\textbf{Lecturer.} A confined numerical atomic orbital is a solution of the radial Schr\"odinger equation that is forced to vanish at a cut-off radius $r_c$ and is set to zero beyond it. We want to know how far this hard wall raises the orbital energy.

\textbf{Student.} In which potential? If the potential readjusts to the confined orbital, the shift is not yet defined.

\textbf{Lecturer.} Our first premise is a fixed, local, spherical potential, the same with and without the wall. We work nonrelativistically in Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, and write the orbital as $u(r)Y_{lm}/r$ with $u$ real. With primes for radial derivatives,
\begin{equation}
-\tfrac12u''+W(r)\,u=Eu ,
\label{eq:radial}
\end{equation}
where $W$ includes the centrifugal term. We assume that $W$ is continuous for $r>0$, tends to zero at infinity, and equals $\nu(\nu-1)/(2r^2)+O(1/r)$ near the origin, with $\nu\ge1$. For a potential no more singular than $1/r$, this means $\nu=l+1$. We take the regular solutions, which start as $r^\nu$, so a product of one of them with the derivative of another vanishes at the origin.

The free orbital $u_0$ is a bound state with $n$ nodes and energy $E_0<0$. The confined orbital $u$ has $n$ interior nodes and energy $E(r_c)$, and it obeys $u(r_c)=0$. Our conventions are
\begin{equation}
\int_0^\infty u_0^2\,dr=\int_0^{r_c}u^2\,dr=1,\qquad
\kappa=\sqrt{-2E_0},\qquad \Delta E=E(r_c)-E_0 .
\label{eq:conv}
\end{equation}
The sign $\sim$ will mean that the ratio of the two sides tends to 1 as $r_c\to\infty$.

\textbf{Student.} An infinite wall is no small perturbation. What can you expand in?

\textbf{Lecturer.} We differentiate with respect to its position instead. Let $\phi(r,E)$ be the regular solution at an arbitrary energy, scaled so that $\phi/r^\nu\to1$ at the origin. It depends smoothly on $E$; write $\phi_E=\partial\phi/\partial E$. Equation~\eqref{eq:radial} and its energy derivative are
\begin{equation}
\phi''=2(W-E)\phi,\qquad \phi_E''=2(W-E)\phi_E-2\phi .
\end{equation}
Multiply the first by $\phi_E$ and the second by $\phi$, and subtract. The potential cancels:
\begin{equation}
\left(\phi'\phi_E-\phi\,\phi_E'\right)'=2\phi^2 .
\end{equation}
Integrate from 0 to $r_c$ at a confined level, where $\phi(r_c,E)=0$. The origin contributes nothing, and so
\begin{equation}
\phi'(r_c)\,\phi_E(r_c)=2\int_0^{r_c}\phi^2\,dr .
\label{eq:wronski}
\end{equation}

\textbf{Student.} You have not yet shown that the level is a differentiable function of $r_c$.

\textbf{Lecturer.} Equation~\eqref{eq:wronski} shows it. Its right side is positive, so neither factor on the left vanishes. The implicit function theorem therefore applies to $\phi(r_c,E)=0$ and gives $dE/dr_c=-\phi'(r_c)/\phi_E(r_c)$. Eliminate $\phi_E$ with \eqref{eq:wronski} and note that $u$ is $\phi$ divided by its norm:
\begin{equation}
\frac{dE}{dr_c}=-\frac{\phi'(r_c)^2}{2\int_0^{r_c}\phi^2\,dr}=-\frac12\,u'(r_c)^2 .
\label{eq:wall}
\end{equation}
This is the first result. It holds at every $r_c$, and it shows that the level falls strictly as the wall moves outwards.

\textbf{Student.} But it contains the confined orbital. I want the shift from the free orbital alone.

\textbf{Lecturer.} Then we need the tail of the free orbital. It obeys $u_0''=(\kappa^2+2W)u_0$ with $W\to0$ and $\kappa>0$. Under these conditions the Poincar\'e--Perron theorem says that the logarithmic derivative of a nonzero solution tends to $+\kappa$ or $-\kappa$. Normalisability selects the second:
\begin{equation}
q(r)\equiv-\frac{u_0'(r)}{u_0(r)}\longrightarrow\kappa\qquad(r\to\infty).
\label{eq:q}
\end{equation}
Thus $u_0$ and $u_0'$ decay exponentially. Since $(u_0^2)'=-2qu_0^2$, l'H\^opital's rule gives the probability beyond the wall as
\begin{equation}
T(r_c)=\int_{r_c}^\infty u_0^2\,dr\sim\frac{u_0(r_c)^2}{2\kappa}.
\label{eq:tail}
\end{equation}

\textbf{Student.} Then I can finish. For a distant wall I replace $u'$ in \eqref{eq:wall} by $u_0'\sim-\kappa u_0$ and integrate inwards from infinity. That gives $\tfrac12\kappa^2T$, or $\tfrac14\kappa u_0(r_c)^2$.

\textbf{Lecturer.} That replacement is unjustified. At the wall $u$ differs from $u_0$ by the whole of $u_0(r_c)$, so we cannot assume that the slopes agree. We can compute the slope. Apply \eqref{eq:radial} to $u$ and to $u_0$ and subtract the cross products:
\begin{equation}
\left(u_0u'-u_0'u\right)'=-2\,\Delta E\;u_0u .
\end{equation}
Integration from 0 to $r_c$, with $u(r_c)=0$, yields
\begin{equation}
u_0(r_c)\,u'(r_c)=-2S\,\Delta E,\qquad S=\int_0^{r_c}u_0u\,dr ,
\label{eq:green}
\end{equation}
where we choose the sign of $u$ so that the overlap $S$ is not negative.

\textbf{Student.} Now you have two unknowns, $\Delta E$ and $S$. Why should I believe that they tend to 0 and 1?

\textbf{Lecturer.} Take the energy first. By Sturm's oscillation theorem, the state with $n$ nodes has $n$ levels below it, with or without the wall. A confined function extended by zero is an admissible trial function for the free problem, with energy $\int(\tfrac12u'^2+Wu^2)\,dr$. The min--max principle therefore gives $E\ge E_0$.

For an upper bound, multiply $u_0$ and the $n$ free states below it by a smooth function of fixed shape that drops from 1 at $r_c-1$ to 0 at $r_c$. These $n+1$ functions satisfy the wall condition. Because the tails decay exponentially, their Hamiltonian and overlap matrices tend to those of the free states. The largest eigenvalue of this matrix problem bounds $E$ from above and tends to $E_0$. Hence $\Delta E\to0$, and since it falls strictly, $\Delta E>0$ at every finite $r_c$.

\textbf{Student.} Close energies need not mean close functions. An orbital with nodes could mix lower and higher states and keep its energy.

\textbf{Lecturer.} Orthogonality prevents that. Since $W\to0$, the negative levels of the free radial problem are isolated and nondegenerate. The spectrum above $E_0$ therefore starts at some $E_0+G$ with $G>0$. Let the lowest level be $E_0-D$. Expand the extended $u$ in the free spectrum: it has weight $S^2$ on $u_0$, some weight $w$ on the $n$ lower states, and weight $1-S^2-w$ on the rest. Its energy then obeys $\Delta E\ge-Dw+G(1-S^2-w)$, which rearranges to
\begin{equation}
0\le1-S^2\le\frac{\Delta E+(D+G)\,w}{G}.
\label{eq:gap}
\end{equation}
For $n=0$ we have $w=0$, so $S\to1$ and $u$ converges to $u_0$ in norm. Now suppose that the $n$ lower confined states converge to their free partners. As $u$ is orthogonal to those confined states, its overlaps with their partners tend to zero. Then $w\to0$, and \eqref{eq:gap} gives $S\to1$ again. By induction this holds for every $n$.

\textbf{Student.} Granted. How do the two slope relations give the shift?

\textbf{Lecturer.} Put the wall beyond the last node of $u_0$, solve \eqref{eq:green} for $u'(r_c)$, and insert it in \eqref{eq:wall}. This gives $d\Delta E/dr_c=-2S^2(\Delta E)^2/u_0(r_c)^2$, or
\begin{equation}
\frac{d}{dr_c}\frac{1}{\Delta E}=\frac{2S^2}{u_0(r_c)^2}.
\label{eq:recip}
\end{equation}
Compare $1/\Delta E$ with $1/u_0^2$, which tends to infinity and has the derivative $2q/u_0^2$. By l'H\^opital's rule,
\begin{equation}
\lim_{r_c\to\infty}\frac{1/\Delta E}{1/u_0(r_c)^2}
=\lim_{r_c\to\infty}\frac{S^2}{q(r_c)}=\frac1\kappa .
\end{equation}
This is the second result:
\begin{equation}
\Delta E\sim\kappa\,u_0(r_c)^2\sim4|E_0|\,T(r_c).
\label{eq:main}
\end{equation}
The last form follows from \eqref{eq:tail} and $\kappa^2=2|E_0|$. It holds for any bound state of a fixed local potential with the properties we assumed, confined by a hard wall.

\textbf{Student.} That is four times my answer. Where did I lose the factor?

\textbf{Lecturer.} Insert \eqref{eq:main} and $S\to1$ in \eqref{eq:green}:
\begin{equation}
u'(r_c)\sim-2\kappa\,u_0(r_c)\sim2u_0'(r_c).
\end{equation}
A distant wall doubles the slope, and \eqref{eq:wall} contains its square.

\textbf{Student.} A limit does not tell me the error at a finite radius. Can you find it for a potential with a Coulomb tail?

\textbf{Lecturer.} Take, with $Z>0$,
\begin{equation}
W(r)=\frac{\nu(\nu-1)}{2r^2}-\frac Zr .
\label{eq:model}
\end{equation}
The function $r^\nu e^{-\kappa r}$ has $u''/u=\nu(\nu-1)/r^2-2\nu\kappa/r+\kappa^2$. This equals $2(W-E_0)$ if $\kappa=Z/\nu$. Normalising with the gamma integral, we obtain the nodeless state
\begin{equation}
u_0^2=\frac{(2\kappa)^{2\nu+1}}{\Gamma(2\nu+1)}\,r^{2\nu}e^{-2\kappa r},\qquad
q=\kappa-\frac\nu r .
\label{eq:free}
\end{equation}
The hydrogenic $1s$ orbital is the case $\nu=1$, with $\kappa=Z$ and $u_0^2=4Z^3r^2e^{-2Zr}$. For it \eqref{eq:main} becomes
\begin{equation}
\Delta E\sim4Z^4r_c^2\,e^{-2Zr_c}.
\end{equation}

To find the error for general $\nu$, consider $K=1/\Delta E-1/(qu_0^2)$ as a function of $r_c>\nu/\kappa$. The derivative of $1/(qu_0^2)$ is $(2-q'/q^2)/u_0^2$, so \eqref{eq:recip} gives
\begin{equation}
\frac{dK}{dr_c}=\frac{q'/q^2-2(1-S^2)}{u_0^2},\qquad q'=\frac{\nu}{r_c^2}.
\end{equation}
Here $w=0$, so \eqref{eq:gap} and \eqref{eq:main} show that $r_c^2(1-S^2)\to0$. Compare $K$ with $1/(r_c^2u_0^2)$, whose derivative is $(2q-2/r_c)/(r_c^2u_0^2)$. L'H\^opital's rule now gives $r_c^2u_0^2K\to\nu/(2\kappa^3)$. Solving the definition of $K$ for $\Delta E$, we find
\begin{equation}
\Delta E=\left(\kappa-\frac{\nu}{r_c}\right)u_0(r_c)^2
\left[1-\frac{\nu}{2\kappa^2r_c^2}+o\!\left(r_c^{-2}\right)\right].
\label{eq:corr}
\end{equation}
For this potential, then, $\kappa u_0^2$ overestimates the shift at large radii, with a leading relative error $\nu/(\kappa r_c)$. Replacing $\kappa$ by the local decay rate $q(r_c)$ leaves a relative error of order $r_c^{-2}$.

\textbf{Student.} I would still like to compare with the confined level itself.

\textbf{Lecturer.} For $E<0$ put $k=\sqrt{-2E}$, $x=2kr$ and $\phi=r^\nu e^{-kr}f(x)$. With the potential \eqref{eq:model}, equation~\eqref{eq:radial} becomes Kummer's equation,
\begin{equation}
x\frac{d^2f}{dx^2}+(2\nu-x)\frac{df}{dx}-\left(\nu-\frac Zk\right)f=0 .
\end{equation}
Its regular solution is the confluent hypergeometric function ${}_1F_1$, so the wall condition reads
\begin{equation}
{}_1F_1\!\left(\nu-\frac Zk;\,2\nu;\,2kr_c\right)=0,\qquad
\Delta E=\frac{\kappa^2-k^2}{2}.
\label{eq:root}
\end{equation}
The root of lowest energy belongs to the nodeless state.

\textbf{Student.} Then try the $3s$ basis orbital for bcc sodium. A $3s$ function has two nodes, and your \eqref{eq:free} has none.

\textbf{Lecturer.} We model it by a nodeless pseudo-orbital, with the $1/r^2$ term of \eqref{eq:model} serving as a repulsive core in the $s$ channel. Assume a core charge $Z=1$ and a free binding energy $-E_0$ of 5 eV. These give $\kappa=0.606$ in atomic units and $\nu=Z/\kappa=1.65$. Assume also a bcc lattice with a cube edge $a$ of 4.2 \AA. The lattice supplies the cut-off radii: the first three neighbour distances, $\sqrt3a/2$, $a$ and $\sqrt2a$, and the distance $2a$. The shifts are those of a single model atom with these assumed parameters. In the table, $\Delta E$ comes from \eqref{eq:root}, and the two estimates use \eqref{eq:free} at $r_c$.

The estimate $\kappa u_0^2$ stays above the exact shift throughout the figure and approaches it only slowly, while $qu_0^2$ starts below it, overshoots slightly and then follows it closely. Each curve is an estimate divided by $\Delta E$ from \eqref{eq:root}, plotted against $r_c$ at fixed $Z=1$ and $\nu=1.65$. At large radii their distances from 1 fall as $1/r_c$ and $1/r_c^2$, respectively, as \eqref{eq:corr} predicts.

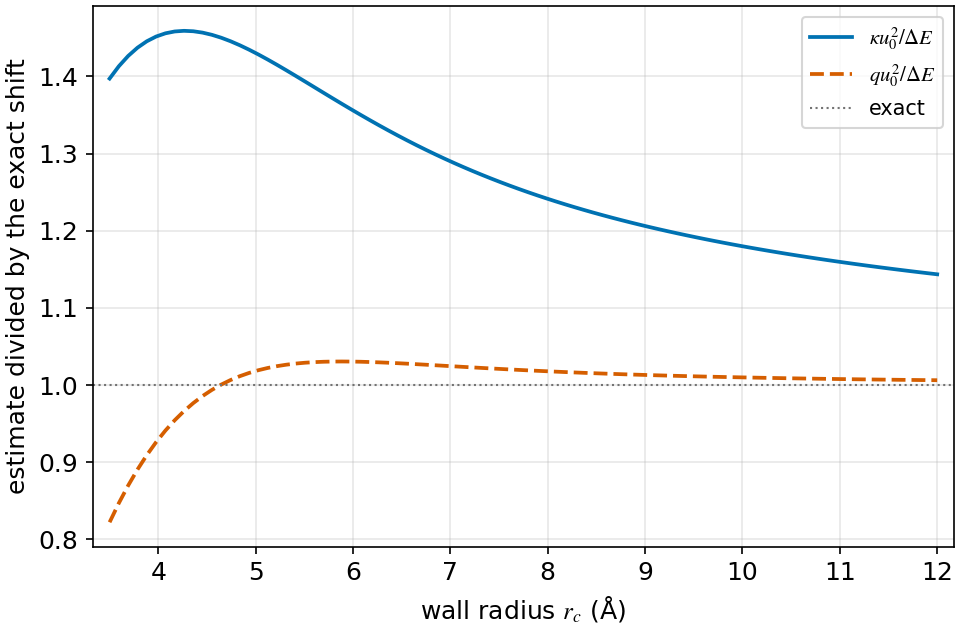

\begin{center}
\begin{tabular}{lccccc}
\hline
Wall at & $r_c$ (\AA) & $\Delta E$ (meV) & $\kappa u_0^2$ (meV) & $qu_0^2$ (meV) & $\kappa u_0^2/\Delta E$\\
\hline
$\sqrt3a/2$ & 3.64 & 418 & 593 & 358 & 1.42\\
$a$ & 4.20 & 180 & 263 & 173 & 1.46\\
$\sqrt2a$ & 5.94 & 11.2 & 15.3 & 11.6 & 1.36\\
$2a$ & 8.40 & 0.140 & 0.171 & 0.142 & 1.23\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} The estimate $qu_0^2$ is closer at all four radii, and $\kappa u_0^2$ is too high by more than a tenth at each of them. Does that spoil the cut-off if I choose it from a prescribed shift?

\textbf{Lecturer.} Prescribe a shift of 20 meV. Solving \eqref{eq:root} for the radius gives $r_c=5.59$~\AA, between the second and third neighbour distances. At that radius $\kappa u_0^2$ is too high by 39\,\%. Setting $\kappa u_0(r_c)^2$ equal to the prescribed shift and taking the root in the tail gives $r_c=5.78$~\AA. Because the shift falls exponentially, this radius is too large by a much smaller fraction, 3.4\,\%.